# Why a barrier is not the whole story: methane on Ni(111)

**Student:** If a gas molecule has to climb a barrier $E_0$ to dissociate on a surface, I would write its sticking probability as $e^{-E_0/kT}$. Why should another factor stand in front?

**Lecturer:** Because the molecule must also arrive at the right place, with the right orientation. The factor follows from counting states, and we can build it in seven problems. These are the premises:

- The gas is ideal and dilute, the surface is clean, and both have temperature $T$.
- Adsorption is direct: a molecule comes from the gas and reaches the saddle of the potential energy without first being trapped.
- Motion along the reaction coordinate is classical, and every forward crossing of the saddle ends in dissociation.
- The surface's own vibrations contribute the same factor with and without the molecule, so they cancel.

The initial sticking probability $S_0$ is the number of dissociation events divided by the number of impacts. Energies are counted from the lowest level of the gas molecule. $E_0$ is the lowest level at the saddle, with the reaction coordinate left out, so zero-point energies are inside $E_0$.

## Problem 1: Count the impacts

**Lecturer:** A gas has number density $n$ and molecular mass $m$. How many molecules strike an area $a$ per unit time?

**Student:** I take the velocity component $v$ towards the surface. Its Maxwell distribution is $\sqrt{m/2\pi kT}\,e^{-mv^2/2kT}$. In a time $dt$, molecules with velocity $v$ arrive from a layer of thickness $v\,dt$.

**Lecturer:** Then integrate over the velocities that point towards the surface.

**Solution.**
$$
J a = na\int_0^\infty v\sqrt{\frac{m}{2\pi kT}}\,e^{-mv^2/2kT}\,dv
= na\sqrt{\frac{kT}{2\pi m}} .
$$
With $n=P/kT$, the flux is $J=P/\sqrt{2\pi mkT}$.

## Problem 2: Count the crossings

**Lecturer:** Now find the number of forward crossings per unit time at one saddle.

**Student:** You are going to use an equilibrium population there. But the molecule flies in and reacts at once. When does it have time to equilibrate?

**Lecturer:** It needs no time. Treat molecule and surface together as a classical system. Before the collision, their joint density in phase space is proportional to $e^{-E/kT}$, because both have temperature $T$. Liouville's theorem keeps the density constant along each trajectory, and the total energy $E$ is conserved. The forward-moving states at the saddle therefore inherit the Boltzmann density of the gas. For the quantized modes across the reaction path, we adopt the same populations as a premise.

**Student:** What fixes their absolute number?

**Solution.** In a dilute gas, a one-molecule state of energy $\varepsilon$ has mean occupation $z\,e^{-\varepsilon/kT}$. Summing over all gas states must give the density $n$:
$$
n=z\,q_{3D}\,q_{rot}\,q_{vib},\qquad
q_{3D}=\left(\frac{2\pi mkT}{h^2}\right)^{3/2}.
$$
Here $q_{3D}$ is a partition function per volume. The other two are pure numbers.

At the saddle, let $s$ be the reaction coordinate, $p$ its momentum and $\mu$ its effective mass. Let $q_{ts}$ be the partition function of all the other molecular coordinates there, counted from their lowest level. The population in $ds\,dp$ is
$$
z\,q_{ts}\,e^{-E_0/kT}\,e^{-p^2/2\mu kT}\,\frac{ds\,dp}{h}.
$$
In a time $dt$, molecules with momentum $p>0$ cross from a layer $ds=(p/\mu)\,dt$. Hence the rate at one saddle is
$$
r=z\,q_{ts}e^{-E_0/kT}\int_0^\infty\frac{p}{\mu}\,e^{-p^2/2\mu kT}\frac{dp}{h}
=\frac{kT}{h}\,\frac{n\,q_{ts}}{q_{3D}q_{rot}q_{vib}}\,e^{-E_0/kT}.
$$

**Student:** The effective mass has gone.

**Lecturer:** A heavier coordinate moves more slowly, but it has more momentum states in the thermal range. The integral shows that the two effects cancel.

## Problem 3: Take the quotient

**Lecturer:** Let $a$ be the surface area per saddle. Divide crossings by impacts.

**Solution.** The density $n$ cancels, and the remaining kinetic factors combine to
$$
\frac{kT/h}{\sqrt{kT/2\pi m}}=\frac{\sqrt{2\pi mkT}}{h}.
$$
This is the partition function per length for one direction of translation. It removes one of the three directions in $q_{3D}$:
$$
\boxed{S_0=A\,e^{-E_0/kT},\qquad
A=\frac{q_{ts}}{a\,q_{2D}\,q_{rot}\,q_{vib}},\qquad
q_{2D}=\frac{2\pi mkT}{h^2}}
$$

**Student:** Why does the motion towards the surface drop out?

**Lecturer:** Both counts are fluxes. Each contains one coordinate along which the system passes through, and each such coordinate contributes $kT/h$. What remains is a comparison of the states across the two flows.

**Student:** Let me test it. Suppose I put the counting plane far out in the gas, where there is no barrier.

**Lecturer:** Then $E_0=0$, and the states across the flow are those of a free molecule over the area $a$. So $q_{ts}=a\,q_{2D}q_{rot}q_{vib}$ and $S_0=1$. Every impact crosses that plane, as it must.

**Student:** And if a loose saddle, with many states, gave $A\,e^{-E_0/kT}>1$?

**Lecturer:** $S_0$ is a fraction of the impacts, so the premises could not all hold. When they do hold and $E_0\ge0$, we have $S_0\le A$. This is the limit that remains when the barrier is taken away at fixed partition functions. If only a fraction $\kappa\le1$ of the forward crossings led to dissociation, $S_0$ would be multiplied by $\kappa$, and $A$ would still be an upper limit.

## Problem 4: See the target

**Student:** Partition functions hide the geometry. Can you show me the part that says "right place"?

**Lecturer:** Let the two in-plane translations at the saddle be classical harmonic vibrations with mass $m$ and angular frequency $\omega$. For this problem, count energy from the bottom of the well. Find their contribution to $A$.

**Solution.** Each vibration has the classical partition function $kT/\hbar\omega$. Therefore
$$
\frac{(kT/\hbar\omega)^2}{a\,q_{2D}}
=\frac{1}{a}\,\frac{2\pi kT}{m\omega^2}
=\frac{1}{a}\int_0^\infty e^{-m\omega^2\rho^2/2kT}\,2\pi\rho\,d\rho .
$$
The integral is an area: the surface around the saddle, weighted by its Boltzmann factor. The contribution is this target area divided by the area per saddle.

**Student:** So a stiffer in-plane vibration means a smaller target.

**Lecturer:** Yes, as $1/\omega^2$. The ratio of the rotational parts plays the same role for orientation.

## Problem 5: Separate entropy from energy

**Student:** You could call $A$ an entropy factor. But partition functions contain thermal energy too.

**Lecturer:** Good objection. Define the apparent activation energy by $E_{app}=kT^2\,d\ln S_0/dT$, and write $S_0$ with a true entropy difference.

**Solution.** For any partition function $q$, the thermal energy is $U=kT^2\,d\ln q/dT$. The free energy is $-kT\ln q$, so the entropy is
$$
S=\frac{d}{dT}(kT\ln q)=k\ln q+\frac{U}{T}.
$$
Let $\Delta$ mean the saddle minus a molecule that moves freely over the area $a$, with its rotations and vibrations. Then
$$
k\ln A=\Delta S-\frac{\Delta U}{T},\qquad E_{app}=E_0+\Delta U,
$$
and the sticking probability becomes
$$
S_0=e^{\Delta S/k}\,e^{-E_{app}/kT}.
$$

**Student:** Then there are two prefactors, $A$ and $e^{\Delta S/k}$.

**Lecturer:** And each belongs to its own energy. $A$ goes with $E_0$, and $e^{\Delta S/k}$ goes with the slope $E_{app}$ of an Arrhenius plot. Combining $A$ with $E_{app}$ would count $\Delta U$ twice.

For a vibration of frequency $\nu$, the levels counted from the lowest one give
$$
q=\frac{1}{1-e^{-h\nu/kT}},\qquad U=\frac{h\nu}{e^{h\nu/kT}-1}.
$$
Free motion in the plane has $U=kT$, and classical rotation of a nonlinear molecule has $U=\tfrac32kT$.

## Problem 6: Rotate methane

**Lecturer:** Model CH$_4$ as a rigid regular tetrahedron with an assumed C–H distance $r$ of 1.1 Å. Find its rotational partition function.

**Solution.** The carbon atom sits at the centre of mass and adds nothing to the moment of inertia. Put the hydrogen atoms at $(r/\sqrt3)$ times $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. About any axis through the centre,
$$
I=m_H\left(4r^2-\tfrac43r^2\right)=\tfrac83m_Hr^2 .
$$
The levels are $J(J+1)h^2/8\pi^2I$, each with weight $(2J+1)^2$. Write $x=h^2/8\pi^2IkT$ and $u=J+\tfrac12$. For $x\ll1$ the sum becomes an integral:
$$
q_{rot}=\frac1\sigma\int_0^\infty4u^2e^{-xu^2}du
=\frac{\sqrt\pi}{\sigma\,x^{3/2}} .
$$

**Student:** What is $\sigma$? Any of the four hydrogen atoms can break off, so I would multiply the rate by 4.

**Lecturer:** Count with labelled atoms. At a saddle of fixed geometry, the four labels can be placed in $4!=24$ ways. In the gas there are 2 labelled forms that no rotation turns into each other, and each has its full set of orientations. The ratio is $24/2=12$. So we set $\sigma=12$ in the gas and count each saddle geometry once. Your factor of 4 is already inside. Nuclear spin adds the same weight on both sides and cancels.

**Student:** Does the integral hold at 800 K?

**Lecturer:** With $m_H$ = 1.008 amu, $x$ is 0.00932. The sum over levels, divided by 12, gives 164.5, and the closed form gives 164.1.

## Problem 7: Apply the limit to CH$_4$ on Ni(111) at 800 K

**Lecturer:** Gas and surface are at 800 K, the pressure is 100 Pa, and the molecular mass is 16.04 amu. Find $A$, $S_0$, $E_{app}$ and the dissociation rate per surface atom.

**Student:** We still need the surface and the saddle.

**Lecturer:** We take a model with assumed parameters, and the results belong to that model. The surface is a triangular mesh of atoms with an assumed spacing $d$ of 2.5 Å. There are assumed to be 3 distinct saddle geometries per surface atom, all equivalent. The assumed barrier $E_0$ is 0.8 eV. The vibrations have these assumed wavenumbers:

| Motion | Wavenumber (cm$^{-1}$) | Modes in gas | Modes at saddle |
|---|---:|---:|---:|
| C–H stretch | 3000 | 4 | 3 |
| Bend | 1400 | 5 | 5 |
| In-plane translation | 200 | free | 2 |
| Hindered rotation and perpendicular translation | 500 | free | 4 |

**Student:** Five atoms have 15 coordinates. At the saddle I count 14.

**Lecturer:** The missing one is the reaction coordinate. In the gas, 9 vibrations, 3 rotations and 3 translations make 15.

**Solution.** The area per surface atom is $\sqrt3d^2/2$, or 5.41 Å$^2$. Dividing by the number of saddles per atom gives $a$ = 1.80 Å$^2$. For the gas, $q_{2D}$ = 42.1 Å$^{-2}$, so $a\,q_{2D}$ = 76.0.

The five bends cancel, and so do three of the stretches. Let $q_p$, $q_l$ and $q_s$ be the partition functions of one in-plane translation, one of the four other hindered motions and one stretch. Then
$$
A=\frac{q_p^2}{a\,q_{2D}}\times\frac{q_l^4}{q_{rot}\,q_s}.
$$
The first factor, for place, is 0.144. The second, for orientation and the remaining modes, is 0.0490. Their product is $A$ = 0.00707.

**Student:** Does the first factor agree with the target area of Problem 4?

**Lecturer:** The target area is 0.184 Å$^2$, which is a fraction 0.102 of $a$. To compare, count the quantized vibrations from the bottom of the well too. That multiplies the first factor by $e^{-h\nu_p/kT}$, one half quantum for each of the two modes, and gives 0.101.

Now add the barrier. The Boltzmann factor $e^{-E_0/kT}$ is 9.12 × 10⁻⁶, so
$$
S_0=A\,e^{-E_0/kT}
$$
is 6.45 × 10⁻⁸. The impact rate per surface atom is 1.26 × 10⁵ s$^{-1}$, and multiplication by $S_0$ gives a dissociation rate of 0.00812 s$^{-1}$ per surface atom.

**Student:** What would an Arrhenius plot show near this temperature?

**Lecturer:** From Problem 5,
$$
\Delta U=2U_p+4U_l-U_s-\tfrac52kT .
$$
This is 0.111 eV, so the local slope gives $E_{app}$ = 0.911 eV. The entropy difference is $\Delta S/k$ = −3.35, and $e^{\Delta S/k}$ = 0.0352.

**Student:** So if I removed the barrier and kept the saddle equally tight, most impacts would still fail?

**Lecturer:** In this model, yes. With $E_0=0$ the sticking probability would be $A$, and 99.3 percent of the impacts would not dissociate. Lowering the barrier to zero cannot lift $S_0$ above that value. To raise the limit itself at this temperature, the saddle must offer more states, through softer modes or more saddles per area.

How strongly do softer modes at the saddle raise the limit? The plot shows $A$ at 800 K against the wavenumber of the four hindered motions, for in-plane translations of 100, 200 and 400 cm$^{-1}$, with the surface, the number of saddles and the other vibrations kept as in the model. Each curve climbs steeply towards softer hindered motions, and softer in-plane translations lift the whole curve.

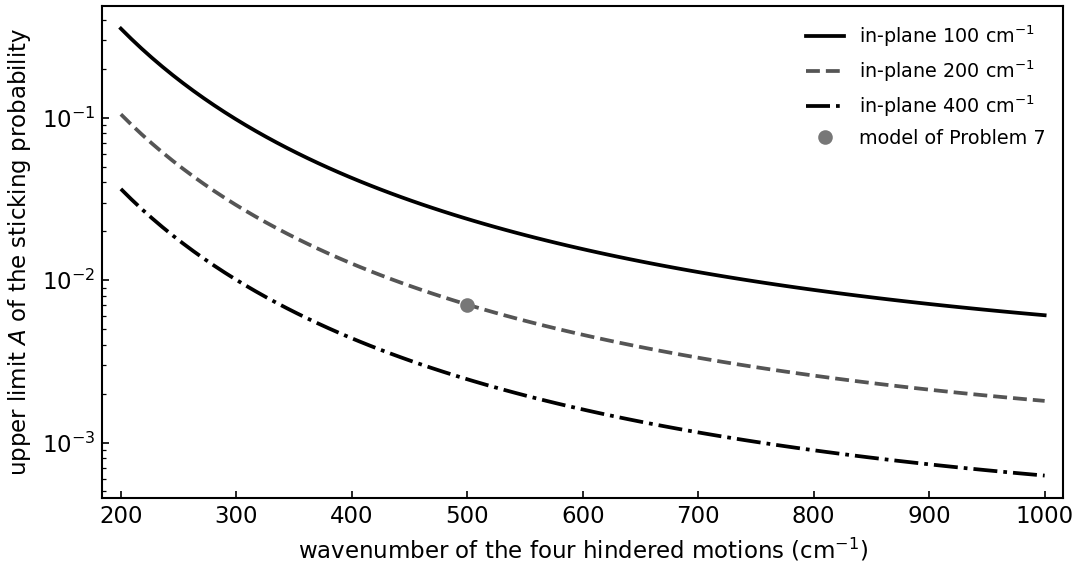

